\section{Valley splitting of a gated electron layer with fixed depletion charge}

\subsection{Conventions and premises}

The $z$ axis is normal to the interface. The semiconductor occupies $z>0$ and the barrier $z<0$. The elementary charge $e$ is positive, SI units are used, and $\varepsilon$ is the absolute permittivity. Two conduction-band valleys lie at $\pm k_0$ on the $k_z$ axis, with $k_0>0$, and have the same mass $m$ along $z$. The areal density $n$ counts the electrons of both valleys and both spins. The areal density $n_d$ counts negative elementary charges fixed in the depletion layer. The valley splitting $E_v$ is the positive energy difference between the two valley states of the lowest subband at equal in-plane wave vector.

The derivation uses the following premises.

\begin{enumerate}
\item The structure is uniform in the plane, and all electrons occupy the lowest subband of the two valleys. The in-plane kinetic energy is the same in both valleys, so it cancels from $E_v$.
\item The permittivity is $\varepsilon$ on both sides of the interface, so the interface produces no image potential; that of the gate is neglected. The depletion charge lies deeper than the electron layer, and the field vanishes beyond it. The compensating positive charge sits on a gate at $z<0$.
\item The electrons move in the Hartree potential of the smooth charge density. Exchange, correlation, the density component that oscillates with wave number near $2k_0$ and the valley coupling by the Hartree potential are omitted.
\item The interface is sharp: it acts on the slowly varying envelopes through a linear boundary condition at $z=0$ whose coefficients do not depend on $n$ or $n_d$. The lengths in this condition are small compared with the width $w$ of the electron layer, and they are kept to first order.
\item There is no magnetic field and no spin-orbit coupling. No current flows through the interface.
\end{enumerate}

\subsection{Boundary condition for two valleys}

Let $\varphi_\pm(\mathbf r)=e^{\pm ik_0z}u_\pm(\mathbf r)$ be the Bloch functions at the two minima, with phases chosen so that $\varphi_-=\varphi_+^*$. The wave function is
\begin{equation}
\psi=F_+(z)\,\varphi_+ +F_-(z)\,\varphi_- .
\end{equation}
In the semiconductor each envelope obeys
\begin{equation}
-\frac{\hbar^2}{2m}F_\pm''+v(z)F_\pm=EF_\pm ,\qquad z>0,
\label{eq:envelope}
\end{equation}
where $v$ is the Hartree potential energy and $v(0)=0$ fixes the energy zero. With $F=(F_+,F_-)^T$, premise 4 reads
\begin{equation}
F(0)=L\,F'(0),
\label{eq:boundary}
\end{equation}
where $L$ is a $2\times2$ matrix of lengths.

Zero current requires $F^\dagger F'-F'^\dagger F=0$ at $z=0$. Inserting (\ref{eq:boundary}) gives $F'^\dagger(L^\dagger-L)F'=0$ for every $F'(0)$, hence $L^\dagger=L$. Time reversal replaces $\psi$ by $\psi^*$, which maps $(F_+,F_-)$ to $(F_-^*,F_+^*)$. Since the mapped envelopes obey the same boundary condition, $L_{++}=L_{--}^*$. The diagonal elements of a Hermitian matrix are real, so they are equal:
\begin{equation}
L=\begin{pmatrix}\ell_0&\ell_1\\ \ell_1^*&\ell_0\end{pmatrix},
\qquad
\lambda_\pm=\ell_0\pm|\ell_1| .
\label{eq:lengths}
\end{equation}
The quantities $\lambda_\pm$ are the eigenvalues of $L$. Equation (\ref{eq:envelope}) contains the same $m$ and $v$ for both valleys. The problem therefore separates into two scalar problems, one for each eigenvector of $L$, with an envelope $g$ that obeys $g(0)=\lambda g'(0)$.

\subsection{Energy shift produced by the interface}

Let $f$ be the real, normalised ground-state envelope for a hard wall:
\begin{equation}
-\frac{\hbar^2}{2m}f''+vf=E_0f,\qquad f(0)=0,\qquad \int_0^\infty f^2\,dz=1 .
\label{eq:hardwall}
\end{equation}
Multiply the equation for $g$ by $f$, multiply (\ref{eq:hardwall}) by $g$, subtract, and integrate. The terms in $v$ cancel, and
\begin{equation}
(E-E_0)\int_0^\infty fg\,dz
=-\frac{\hbar^2}{2m}\Bigl[fg'-f'g\Bigr]_0^\infty
=-\frac{\hbar^2}{2m}f'(0)g(0).
\end{equation}
The upper limit vanishes because both functions are bound. The boundary condition replaces $g(0)$ by $\lambda g'(0)$. This factor is already of first order in $\lambda$, so $g$ may be replaced by $f$ in the other factors:
\begin{equation}
E=E_0-\lambda\,\frac{\hbar^2}{2m}f'(0)^2 .
\label{eq:shift}
\end{equation}
The common length $\ell_0$ shifts both levels equally. The difference of the two levels is
\begin{equation}
E_v=2|\ell_1|\,\frac{\hbar^2}{2m}f'(0)^2 .
\label{eq:slope}
\end{equation}
Both levels are evaluated in one and the same Hartree potential. A change of that potential caused by $L$ is itself of first order in $L$, so it changes $E_v$ in second order.

\subsection{Force balance}

The slope $f'(0)$ follows from the mean force on an electron. Multiply (\ref{eq:hardwall}) by $2f'$ and integrate over the half-space:
\begin{equation}
-\frac{\hbar^2}{2m}\int_0^\infty (f'^2)'\,dz
+\int_0^\infty (v-E_0)(f^2)'\,dz=0 .
\end{equation}
The first term equals $(\hbar^2/2m)f'(0)^2$. In the second, integration by parts leaves $-\int_0^\infty v'f^2\,dz$, because $f$ vanishes at both ends. Therefore
\begin{equation}
\frac{\hbar^2}{2m}f'(0)^2=\int_0^\infty v'(z)f(z)^2\,dz .
\label{eq:balance}
\end{equation}
The left side is the force with which the wall pushes the electron into the semiconductor. The right side is the mean electrostatic force that pushes it towards the wall.

\subsection{Hartree force}

Let $\phi$ be the electrostatic potential, so that $v=-e\phi$ up to a constant. Within the electron layer the charge density is $-enf^2$. Poisson's equation, $\phi''=-\rho/\varepsilon$, becomes
\begin{equation}
v''=-\frac{e^2n}{\varepsilon}f^2 .
\end{equation}
By Gauss's law, the field at $z$ is set by the charge per area that lies deeper than $z$, since the field vanishes beyond the depletion charge. With
\begin{equation}
N(z)=\int_z^\infty f(z')^2\,dz',
\end{equation}
this gives
\begin{equation}
v'(z)=\frac{e^2}{\varepsilon}\bigl[n_d+nN(z)\bigr].
\label{eq:field}
\end{equation}
The sign is positive: the potential energy rises into the semiconductor, and the electrons are drawn to the interface.

The average of (\ref{eq:field}) needs no explicit envelope. Since $N'=-f^2$, $N(0)=1$ and $N(\infty)=0$,
\begin{equation}
\int_0^\infty f^2N\,dz=-\int_0^\infty N'N\,dz=\frac{N(0)^2}{2}=\frac12 .
\label{eq:half}
\end{equation}
The mean force is thus
\begin{equation}
\bar f_H\equiv\int_0^\infty v'f^2\,dz
=\frac{e^2}{\varepsilon}\left(n_d+\frac n2\right).
\label{eq:force}
\end{equation}
The depletion charge acts with its full density because it lies behind every electron. The electron charge acts with half its density because, averaged over the layer, half of it lies behind a given electron.

\subsection{The valley splitting}

Equations (\ref{eq:slope}), (\ref{eq:balance}) and (\ref{eq:force}) combine to $E_v=2|\ell_1|\bar f_H$. With the dimensionless interface factor
\begin{equation}
B=2k_0|\ell_1|,
\label{eq:factor}
\end{equation}
the result is
\begin{equation}
\boxed{\,E_v=B\,\frac{e^2}{\varepsilon k_0}\left(n_d+\frac n2\right).}
\label{eq:result}
\end{equation}
The mass and the shape of the envelope have dropped out. At fixed $n_d$ the splitting is linear in the carrier density, with slope and intercept
\begin{equation}
\frac{\partial E_v}{\partial n}=\frac{Be^2}{2\varepsilon k_0},
\qquad
E_v(n\to0)=\frac{Be^2n_d}{\varepsilon k_0}.
\end{equation}
It is proportional to the weighted density $n_d+n/2$, and proportional to $n$ itself when $n_d=0$.

\subsection{The Bloch factor of a potential step}

The factor $B$ can be evaluated for a step of height $U_0$ at $z=0$. Let $\kappa=\sqrt{2mU_0}/\hbar$, and take $1/w\ll\kappa\ll k_0$. The first inequality makes the subband energy small compared with $U_0$. The field inside the barrier is neglected in the envelope equation.

The product of the periodic functions, averaged over the plane, has the Fourier series
\begin{equation}
\overline{u_-^*u_+}=\sum_G C_G e^{iGz},\qquad q_G=2k_0+G,
\end{equation}
where $G$ runs over reciprocal lattice vectors along $z$. Here $u_\pm$ are normalised to a cell average of $|u_\pm|^2$ equal to one. The inequality $\kappa\ll|q_G|$ is required for every $G$ that contributes.

The step couples the valleys inside the barrier. To first order in this coupling, $F_+=F_+(0)e^{\kappa z}$ drives the other envelope:
\begin{equation}
-F_-''+\kappa^2F_-=-\kappa^2F_+(0)\sum_GC_Ge^{(\kappa+iq_G)z},\qquad z<0 .
\label{eq:driven}
\end{equation}
The decaying solution is $F_-=he^{\kappa z}+\sum_Gp_Ge^{(\kappa+iq_G)z}$, with a free constant $h$. Substitution gives
\begin{equation}
p_G=-\frac{\kappa^2C_G}{q_G(q_G-2i\kappa)}F_+(0).
\end{equation}
At the interface, $F_-'(0)=\kappa F_-(0)+i\sum_Gq_Gp_G$. Solving for $F_-(0)$ and using $F_+(0)=F_+'(0)/\kappa$ yields
\begin{equation}
F_-(0)=\frac{F_-'(0)}{\kappa}
+i\sum_G\frac{C_G}{q_G-2i\kappa}\,F_+'(0).
\end{equation}
Comparison with (\ref{eq:boundary}) identifies $\ell_0=1/\kappa$ and
\begin{equation}
\ell_1^*=i\sum_G\frac{C_G}{q_G-2i\kappa}.
\label{eq:stepcoupling}
\end{equation}
For $\kappa\ll|q_G|$ the interface factor becomes the Bloch factor
\begin{equation}
B=\left|\sum_G\frac{2k_0}{2k_0+G}\,C_G\right| .
\label{eq:bloch}
\end{equation}
If $u_+$ and $u_-$ are replaced by constants, $C_0$ has modulus one, the other coefficients vanish, and $B=1$. For a barrier outside the range $\kappa\ll k_0$, result (\ref{eq:result}) keeps its form under premises 1 to 5, with $B$ defined by (\ref{eq:factor}) in place of (\ref{eq:bloch}).

\subsection{Valley coupling by the smooth potential}

Equation (\ref{eq:envelope}) contains no valley coupling by $v$. For the component $G=0$, this coupling has the matrix element $C_0\int_{-\infty}^\infty f_s^2v\,e^{2ik_0z}dz$, where $f_s$ is the envelope for the step. Near the interface $f_s=f'(0)(z+1/\kappa)$ for $z>0$ and $f_s=f'(0)e^{\kappa z}/\kappa$ for $z<0$. The permittivities are equal and the interface carries no charge, so the field is continuous and $v=v'(0)z$ on both sides. The gate is taken to lie many penetration lengths away. For an integrand that is smooth on either side, the leading terms at large $k_0$ come from $z=0$. With the integrals continued to $p=-2ik_0$, the two sides together give
\begin{equation}
f'(0)^2v'(0)\left[\frac{6}{p^4}+\frac{4}{\kappa p^3}+\frac{1}{\kappa^2p^2}-\frac{1}{\kappa^2(2\kappa-p)^2}\right]
\to-\frac{6f'(0)^2v'(0)}{p^4},\qquad \kappa\ll|p| .
\end{equation}
The modulus of the matrix element is therefore
\begin{equation}
|M_v|=|C_0|\,\frac{6f'(0)^2v'(0)}{(2k_0)^4}.
\end{equation}
By (\ref{eq:shift}) and (\ref{eq:stepcoupling}), the same component of the step gives $|M_s|=|C_0|(\hbar^2/2m)f'(0)^2/(2k_0)$ for $\kappa\ll k_0$. The ratio is
\begin{equation}
\eta=\frac{|M_v|}{|M_s|}
=\frac{3m\,v'(0)}{2\hbar^2k_0^3},
\qquad v'(0)=\frac{e^2}{\varepsilon}(n_d+n).
\label{eq:ratio}
\end{equation}
At fixed $v'(0)$ it falls as $k_0^{-3}$.

\subsection{Numerical illustration: a model inversion layer}

Consider a model inversion layer with $n_d=10^{11}\ \mathrm{cm^{-2}}$ and $n=10^{12}\ \mathrm{cm^{-2}}$. The relative permittivity is 11.7, the compiled value for silicon at 300 K (Ioffe Institute), and the model uses it on both sides of the interface. The valley position $k_0=10\ \mathrm{nm^{-1}}$, the interface factor $B=0.5$ and the mass $m=0.9\,m_e$, with $m_e$ the free-electron mass, are assumed parameters. The energies below are therefore those of the model.

The mean force (\ref{eq:force}) is
\begin{equation}
\bar f_H=\frac{e^2}{\varepsilon}\left(n_d+\frac n2\right)=9.28\ \mathrm{meV/nm}.
\end{equation}
Division by $k_0$ gives 0.928 meV, the splitting for $B=1$. With the assumed interface factor,
\begin{equation}
E_v=0.464\ \mathrm{meV}.
\end{equation}
Of this, 0.0773 meV comes from the depletion charge and 0.387 meV from the electrons. Raising $n$ by an amount equal to $n_d$, at fixed depletion charge, adds 0.0387 meV.

The depletion charge contributes more to the splitting than the electrons do for $n<2n_d$, and less for $n>2n_d$. The figure shows both contributions and their sum $E_v$ against $n$, with $n_d=10^{11}\ \mathrm{cm^{-2}}$, $B=0.5$, $k_0=10\ \mathrm{nm^{-1}}$ and a relative permittivity of 11.7 held fixed. Towards low density $E_v$ levels off at the constant depletion part, and towards high density it approaches the part proportional to $n$.

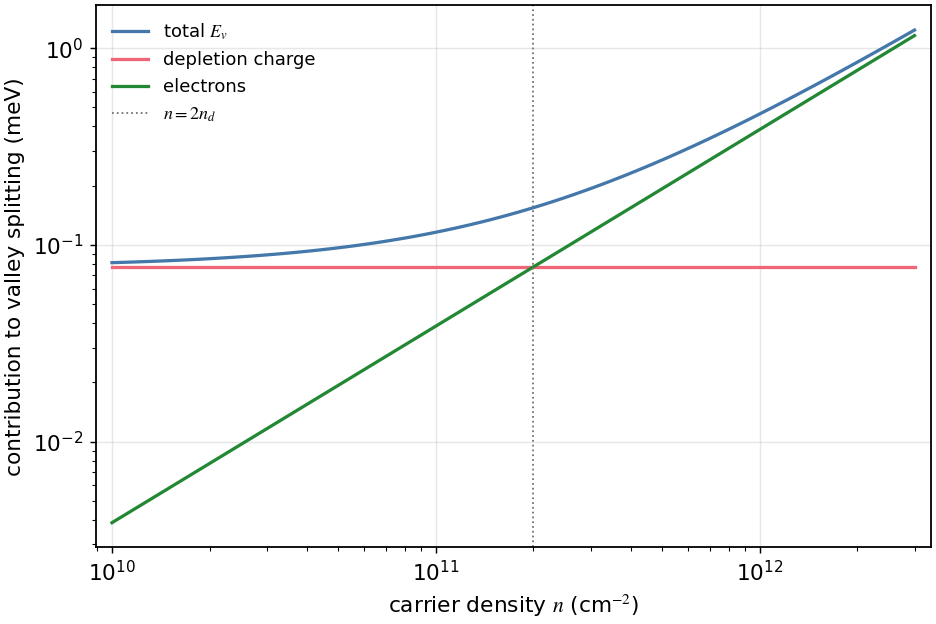

The assumed $B$ corresponds to $|\ell_1|=0.0250$ nm, whereas the layer width scale $w=(\hbar^2/2m\bar f_H)^{1/3}$ is 1.66 nm, so the valley-mixing length is small compared with the layer width. The ratio (\ref{eq:ratio}) is 0.030 percent, so for the $G=0$ component of a step with $\kappa\ll k_0$ the smooth potential contributes little to the valley coupling.